## Worked problem: thickness of a NiSi layer after a laser scan and after a spike anneal

A laser line is scanned over a wafer that carries nickel on silicon. In the frame of the moving line the temperature pattern is steady, so a fixed point of the surface passes through the temperature pulse

$$T(t)=T_0+\Delta T\,e^{-t^2/2\tau^2},\qquad \Delta T=T_p-T_0,\qquad \tau=\frac{w}{v},$$

where $w$ is the standard length of the temperature pattern along the scan, $v$ is the scan speed, and $t=0$ marks the peak. The silicide is treated as a model NiSi layer under these premises: it is the one growing phase, it starts from zero thickness, its temperature is uniform through its depth, nickel is not used up, and growth is limited by diffusion. The convention for the growth constant $K$ is $x^2=Kt$ at constant temperature, with $K(T)=K_0e^{-E/kT}$. Here $k$ is Boltzmann's constant and all temperatures are absolute.

| Quantity | Value |
|---|---|
| Base temperature $T_0$ | 500 K |
| Peak temperature of the laser pulse $T_p$ | 1100 K |
| Standard length $w$ | 0.05 mm |
| Scan speed $v$ | 100 mm/s |
| Activation energy $E$ (assumed) | 1.5 eV |
| Prefactor $K_0$ (assumed) | 0.05 cm²/s |
| Spike ramp-up rate $r_u$ | 250 K/s |
| Spike ramp-down rate $r_d$ | 100 K/s |

Growth in the laser scan is counted over $|t|\le 6\tau$. The spike anneal rises linearly from $T_0$ to a peak $T_s$ and falls linearly back to $T_0$.

**(a)** Derive the equivalent time at peak temperature for a smooth peak and for a sharp one.

**(b)** Find the equivalent time and the silicide thickness for the laser scan, and compare them with the full time integral.

**(c)** Find the scan speed that gives a thickness of 20 nm with the same temperature pattern.

**(d)** Find the spike peak temperature $T_s$ that gives the thickness of part (b).

## Solution

### (a) Equivalent time

Diffusion-limited growth obeys $dx/dt=K/(2x)$, or $d(x^2)/dt=K(T(t))$. Integration from zero thickness gives

$$x^2=\int K(T(t))\,dt=K(T_p)\,t_{\rm eff},\qquad t_{\rm eff}=\int \exp\!\left[-\frac{E}{k}\left(\frac1{T(t)}-\frac1{T_p}\right)\right]dt .$$

The second equation defines $t_{\rm eff}$: the time at constant $T_p$ that grows the same layer. The exponent contains

$$\frac1T-\frac1{T_p}=\frac{T_p-T}{T\,T_p}.$$

**Smooth peak.** Let $c=-T''(0)>0$, in K/s². Near the peak $T_p-T\simeq ct^2/2$, and the denominator tends to $T_p^2$. By Laplace's method, the leading term for large $E/k$ at a fixed profile with a single highest point is

$$t_{\rm eff}\simeq\int_{-\infty}^{\infty}\exp\!\left(-\frac{Ec\,t^2}{2kT_p^2}\right)dt
= T_p\sqrt{\frac{2\pi k}{Ec}} .$$

The unit is K × (K⁻¹ · K⁻¹ · s²)^{1/2} = s, since $k/E$ has the unit K⁻¹.

**Sharp peak.** Let the temperature rise at the rate $r_u$ just before the peak and fall at the rate $r_d$ just after it, both taken positive. Then $T_p-T\simeq r_u|t|$ on the left and $r_dt$ on the right. Each side contributes an exponential integral:

$$t_{\rm eff}\simeq\int_0^\infty e^{-Er_ut/kT_p^2}dt+\int_0^\infty e^{-Er_dt/kT_p^2}dt
=\frac{kT_p^2}{E}\left(\frac1{r_u}+\frac1{r_d}\right).$$

The factor $kT_p^2/E$ is a temperature interval. Division by a ramp rate turns it into a time.

### (b) Laser scan

Two derivatives of the pulse at $t=0$ give $c=\Delta T/\tau^2$. The smooth-peak formula becomes

$$t_L=\tau\sqrt{\frac{2\pi}{\Lambda}},\qquad \Lambda=\frac{E\,\Delta T}{kT_p^2}.$$

The data give:

- $\tau=w/v=$ (0.05 mm)/(100 mm/s) = 0.500 ms
- $\Delta T=$ 600 K and $kT_p=$ 0.0948 eV
- $c=$ 2.40 × 10⁹ K/s²
- $\Lambda=$ (1.5 eV/0.0948 eV) × (600 K/1100 K) = 8.63
- $t_L=$ 0.427 ms
- $K(T_p)=$ 6.71 × 10⁻⁹ cm²/s

The thickness follows from

$$x_L=\sqrt{K(T_p)\,t_L}$$

and equals **16.9 nm**.

Numerical integration of the full exponential over $|t|\le6\tau$ gives an equivalent time of 0.426 ms and a thickness of 16.9 nm. The ratio of the full integral to the leading term is 0.9981.

### (c) Scan speed for a target thickness

With the temperature pattern held fixed, $T_p$, $\Delta T$ and $w$ stay the same, and $t_L\propto\tau\propto1/v$. Hence $x_L^2\propto1/v$, and the speed for a target thickness $x_t$ is

$$v_t=v\,\frac{x_L^2}{x_t^2}.$$

For $x_t=$ 20 nm this gives $v_t=$ **71.5 mm/s**.

### (d) Spike anneal of equal thickness

Write $S=1/r_u+1/r_d$, which is 0.0140 s/K. The sharp-peak formula with peak temperature $T_s$ requires

$$K_0e^{-E/kT_s}\,\frac{kT_s^2}{E}\,S=x_L^2 .$$

With $z=E/kT_s$, the temperature interval is $kT_s^2/E=E/(kz^2)$, so that

$$z^2e^z=A,\qquad A=\frac{K_0ES}{k\,x_L^2}.$$

The positive square root, divided by 2, reads $(z/2)e^{z/2}=\sqrt A/2$. The principal branch $W$ of the Lambert function, defined by $We^W=y$, therefore gives

$$z=2W\!\left(\frac{\sqrt A}{2}\right),\qquad T_s=\frac{E}{2k\,W(\sqrt A/2)} .$$

The left side $z^2e^z$ increases for $z>0$, so this positive solution is unique. Insertion of $x_L^2=K_0e^{-E/kT_p}t_L$ shows that

$$A=\frac{ES}{k\,t_L}\,e^{E/kT_p}.$$

The prefactor $K_0$ has cancelled: within this model the matching temperature depends on $E$ and on the two thermal profiles, but not on $K_0$.

The numbers are $A=$ 4.26 × 10¹², $z=$ 22.8 and $T_s=$ **763 K**. The equivalent time of the spike is 0.468 s, which is 1100 times that of the laser pulse. The lower growth constant at $T_s$ compensates this factor.

The spike anneal reaches the thickness of part (b), the horizontal line, at a peak temperature of 763 K, whereas the laser scan reaches it only at 1100 K. The curves show the leading-term thickness against the peak temperature of each process, on a logarithmic thickness scale. Held fixed are $T_0=$ 500 K, $\tau=$ 0.500 ms, the ramp rates $r_u=$ 250 K/s and $r_d=$ 100 K/s, and the assumed $E$ and $K_0$.

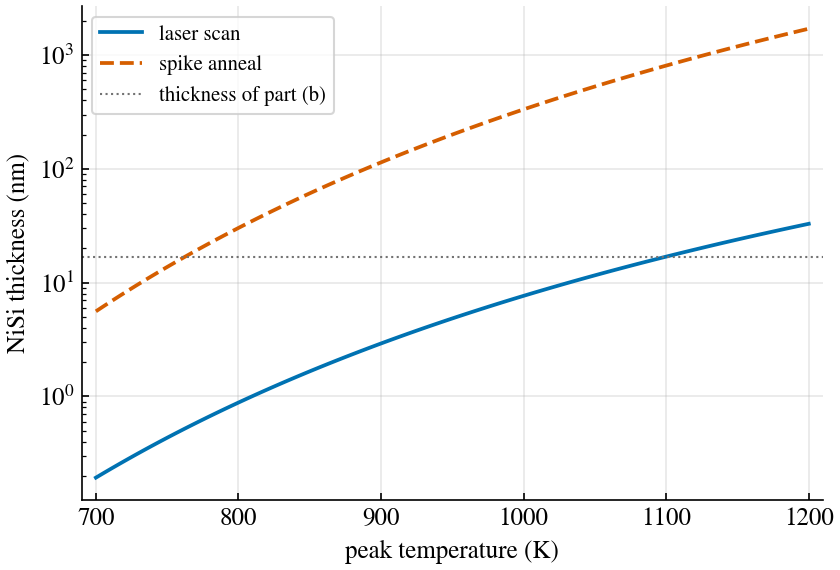

For linear ramps the sign of the error can be derived. Since $T\le T_s$,

$$\frac{T_s-T}{T\,T_s}\ge\frac{T_s-T}{T_s^2},$$

and the full integrand nowhere exceeds the exponential used in the sharp-peak formula. That formula is thus an upper bound. The full integral over the ramps between $T_0$ and $T_s$ gives 0.431 s and a thickness of 16.2 nm, against 16.9 nm from the leading term.

### Results

| Quantity | Laser scan | Spike anneal |
|---|---|---|
| Peak temperature | 1100 K | 763 K |
| Equivalent time, leading term | 0.427 ms | 0.468 s |
| Thickness, leading term | 16.9 nm | 16.9 nm |
| Thickness, full integral | 16.9 nm | 16.2 nm |

These thicknesses and the matching temperature belong to the model with the assumed $E$ and $K_0$.